**Largest detuning of a dissipative Kerr soliton**

A Kerr ring pumped by a continuous wave can hold a pulse if the pump replaces what the pulse loses. The pulse grows higher and more energetic with detuning, and the pump can do a limited amount of work on it. This sets a largest detuning, derived here from the Lugiato–Lefever equation at large detuning. Three-photon absorption is carried along, because photon energies in the silicon ring of the closing illustration permit it.

**Premises and conventions**

Fields vary in time as exp(−iωt). Let A(α, t) be the field at azimuth α, in the frame that circulates at the group velocity, with |A|² in photon numbers. The pumped resonance has angular frequency ω₀ and full linewidth κ, of which κₑ is due to the coupler. The pump has frequency ωₚ and power Pin, and δ = ω₀ − ωₚ is the detuning, positive for a pump on the red side. The model is

∂A/∂t = −(κ/2 + iδ)A + ig|A|²A − Γ|A|⁴A + (iD₂/2) ∂²A/∂α² + √(κₑPin/ħωₚ).

Here g > 0 is the Kerr shift per photon, Γ ≥ 0 describes three-photon absorption, and D₂ > 0 is the anomalous second-order dispersion in ω_μ = ω₀ + D₁μ + D₂μ²/2. Two-photon absorption, free carriers, higher dispersion, Raman scattering and thermal shifts are left out of the model.

Define

τ = κt/2, θ = α√(κ/2D₂), ψ = A√(2g/κ),
ζ = 2δ/κ, q = Γκ/(2g²).

Thus ζ is the detuning in half-linewidths. Substitution gives

∂ψ/∂τ = −(1 + iζ)ψ + i|ψ|²ψ − q|ψ|⁴ψ + (i/2) ∂²ψ/∂θ² + F, (1)

with F > 0 and

F² = Pin/Pth, Pth = κ³ħωₚ/(8gκₑ).

The ring is taken to be long compared with the pulse, so θ runs over the whole line.

**Meaning of Pth**

Pth is the lowest parametric threshold of the ring with linear loss, q = 0. To see this, let ψ₀ be a uniform stationary state and X = |ψ₀|². Equation (1) gives

F² = X[1 + (ζ − X)²].

A small disturbance with wavenumber k and growth rate λ couples to its complex conjugate. With Δ = ζ + k²/2 − 2X, the determinant of the two linear equations vanishes if

(λ + 1)² = X² − Δ².

Growth or marginal stability, Re λ ≥ 0, therefore requires X ≥ 1. Then F² ≥ X ≥ 1. Equality is reached at X = 1, ζ = 1 and k² = 2, where Δ = 0 and λ = 0. Hence the lowest threshold is F² = 1, or Pin = Pth. For q > 0 the symbol Pth keeps this linear-loss definition.

**Scaling at large detuning**

Seek stationary pulses of (1) for ζ → ∞. Put

ψ = √ζ u, x = √ζ θ, f = F/√ζ, K = qζ²,

and hold f and K fixed in the limit. Dividing the stationary equation by ζ^(3/2) gives

0 = −iu + i|u|²u + (i/2)u″ + (1/ζ)(f − u − K|u|⁴u), (2)

where primes are derivatives with respect to x. Loss and drive both carry the small factor 1/ζ. They can therefore be treated together as a perturbation of the conservative equation.

Write u = exp(iφ)v with a constant phase φ, and divide (2) by i exp(iφ):

v″/2 − v + |v|²v = (i/ζ)[f exp(−iφ) − v − K|v|⁴v]. (3)

Expand v = s + w/ζ + …, where s is localised and w is bounded.

**Leading order: the pulse**

At order zero, s″/2 − s + |s|²s = 0. Multiplication by the conjugate of s and taking the imaginary part shows that Im(s*s′) is constant. Since s decays, this constant is zero, so the phase of s is constant and can be absorbed in φ. For real s, multiplication by 2s′ and integration, again with decay at infinity, give

s′² = 2s² − s⁴.

The positive localised solution centred at x = 0 is

s = √2 sech(√2 x). (4)

In the original variables the pulse is √(2ζ) sech(√(2ζ) θ) exp(iφ). The detuning fixes its height and width, while φ is still free.

**First order: the condition on the phase**

Let w = p + ir with real p and r. At order 1/ζ, the real and imaginary parts of (3) separate:

p″/2 − p + 3s²p = f sin φ, (5)
r″/2 − r + s²r = f cos φ − s − Ks⁵. (6)

Equation (5) has a bounded solution for every φ:

p = f sin φ (s² − 1).

To check it, use s′² = 2s² − s⁴ and ss″ = 2s² − 2s⁴. They give (s²)″/2 = 4s² − 3s⁴. The left side of (5) then equals 3s² when p = s², and −1 + 3s² when p = 1. The difference is 1, as required.

Equation (6) restricts φ. Set r = sy. Because s itself satisfies the homogeneous form of (6), multiplication of (6) by s yields

(s²y′)′/2 = s(f cos φ − s − Ks⁵).

One integration gives

y′ = (2/s²)[J(x) + C], J(x) = ∫₀ˣ s(f cos φ − s − Ks⁵) dx′,

with a constant C. If J + C tends to a nonzero value at either end, y′ grows as 1/s², and r = sy grows as 1/s. A bounded r therefore requires J(∞) + C = 0 and J(−∞) + C = 0. The integrand is even, so J is odd, and the two requirements give C = 0 and J(∞) = 0.

This condition is also sufficient. When it holds, J(x) approaches −f cos φ · s/√2 for x → ∞, because the integral of s from x to infinity approaches s/√2. Then y′ approaches −√2 f cos φ/s, and r tends to the finite value −f cos φ. The same limit follows at x → −∞ by symmetry.

The condition J(∞) = 0 reads

f cos φ ∫s dx = ∫s² dx + K∫s⁶ dx, (7)

with integrals over the whole line. From (4),

∫s dx = π, ∫s² dx = 2√2, ∫s⁶ dx = 64√2/15.

Inserting these and restoring f = F/√ζ and K = qζ² gives

cos φ = [2√(2ζ)/(πF)] [1 + (32/15)qζ²]. (8)

Equation (7) is a power balance. Its left side is proportional to the work of the pump on the pulse, which depends on their relative phase. Its right side is proportional to the linear and three-photon losses.

**The largest detuning**

A real phase exists if the right side of (8) does not exceed 1. Below this bound there are two phases, +φ and −φ. They merge at φ = 0 when the bound is reached, and beyond it no real phase remains. At the merger the pump is in phase with the pulse and its work is greatest. The limiting detuning obeys

ζmax [1 + (32/15)qζmax²]² = π²F²/8. (9)

The left side increases steadily from zero with ζmax, so (9) has one positive root. Without three-photon absorption, q = 0, it becomes

**ζmax = π²F²/8 = (π²/8) Pin/Pth.** (10)

For q > 0 the bracket in (9) exceeds 1, so the root lies below the value (10).

Equations (9) and (10) are leading-order results for ζ → ∞ with F²/ζ and qζ² fixed. They concern the existence of a stationary single pulse of the form (4) with a bounded first correction. Stability against disturbances is a separate question.

**Illustration: a silicon ring with carrier sweep-out**

Take a model silicon ring pumped at a wavelength of 3000 nm. One photon carries 0.413 eV. The compiled fundamental gap of silicon is 1.12 eV at 300 K (Wing 2021). Two photons carry 0.827 eV, less than the gap, and three carry 1.24 eV, more than the gap. The model accordingly omits two-photon absorption and keeps the three-photon term. Sweep-out is assumed to be ideal: carriers leave the guide before they absorb light or shift the resonance.

The other model parameters are an assumed loaded quality factor of 2 × 10⁵, an assumed threshold Pth = 5 mW, an assumed three-photon coefficient q = 4 × 10⁻⁴ and an assumed dispersion D₂/2π = 1 MHz. The pump power in the guide is 75 mW.

The linewidth is κ/2π = c/(λQ) = 500 MHz, and F² = Pin/Pth = 15. The two limits follow from (10) and (9), with δmax/2π = ζmax(κ/2π)/2:

| Loss in the model | ζmax | δmax/2π (GHz) |
|---|---|---|
| Linear loss, q = 0 | 18.5 | 4.62 |
| Linear and three-photon loss | 13.7 | 3.43 |

Three-photon absorption lowers the limit by 25.8 percent in this model, even though the swept-out carriers contribute no loss. At the lower limit the expansion parameter 1/ζ is 0.0728.

How much further can the pump be detuned if its power is raised? The plot shows ζmax from (10) and (9) against pump power, with Pth = 5 mW held fixed and q = 4 × 10⁻⁴ on the curve with three-photon loss. With linear loss alone the limit rises in proportion to the power, whereas three-photon absorption bends the curve down, so the gap between the two limits widens as the power grows.

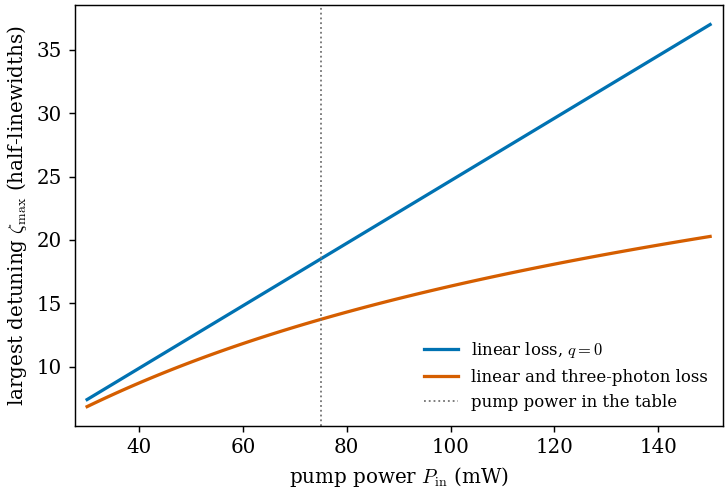

The assumption of a long ring can be tested at the same point. The pulse has the width parameter 1/√(2ζmax) = 0.191 in θ, while the circumference is 2π√(κ/2D₂) = 99.3. Their ratio is 0.00192, so the pulse occupies a small part of the ring. For these parameters the leading-order soliton limit is a red detuning of 3.43 GHz.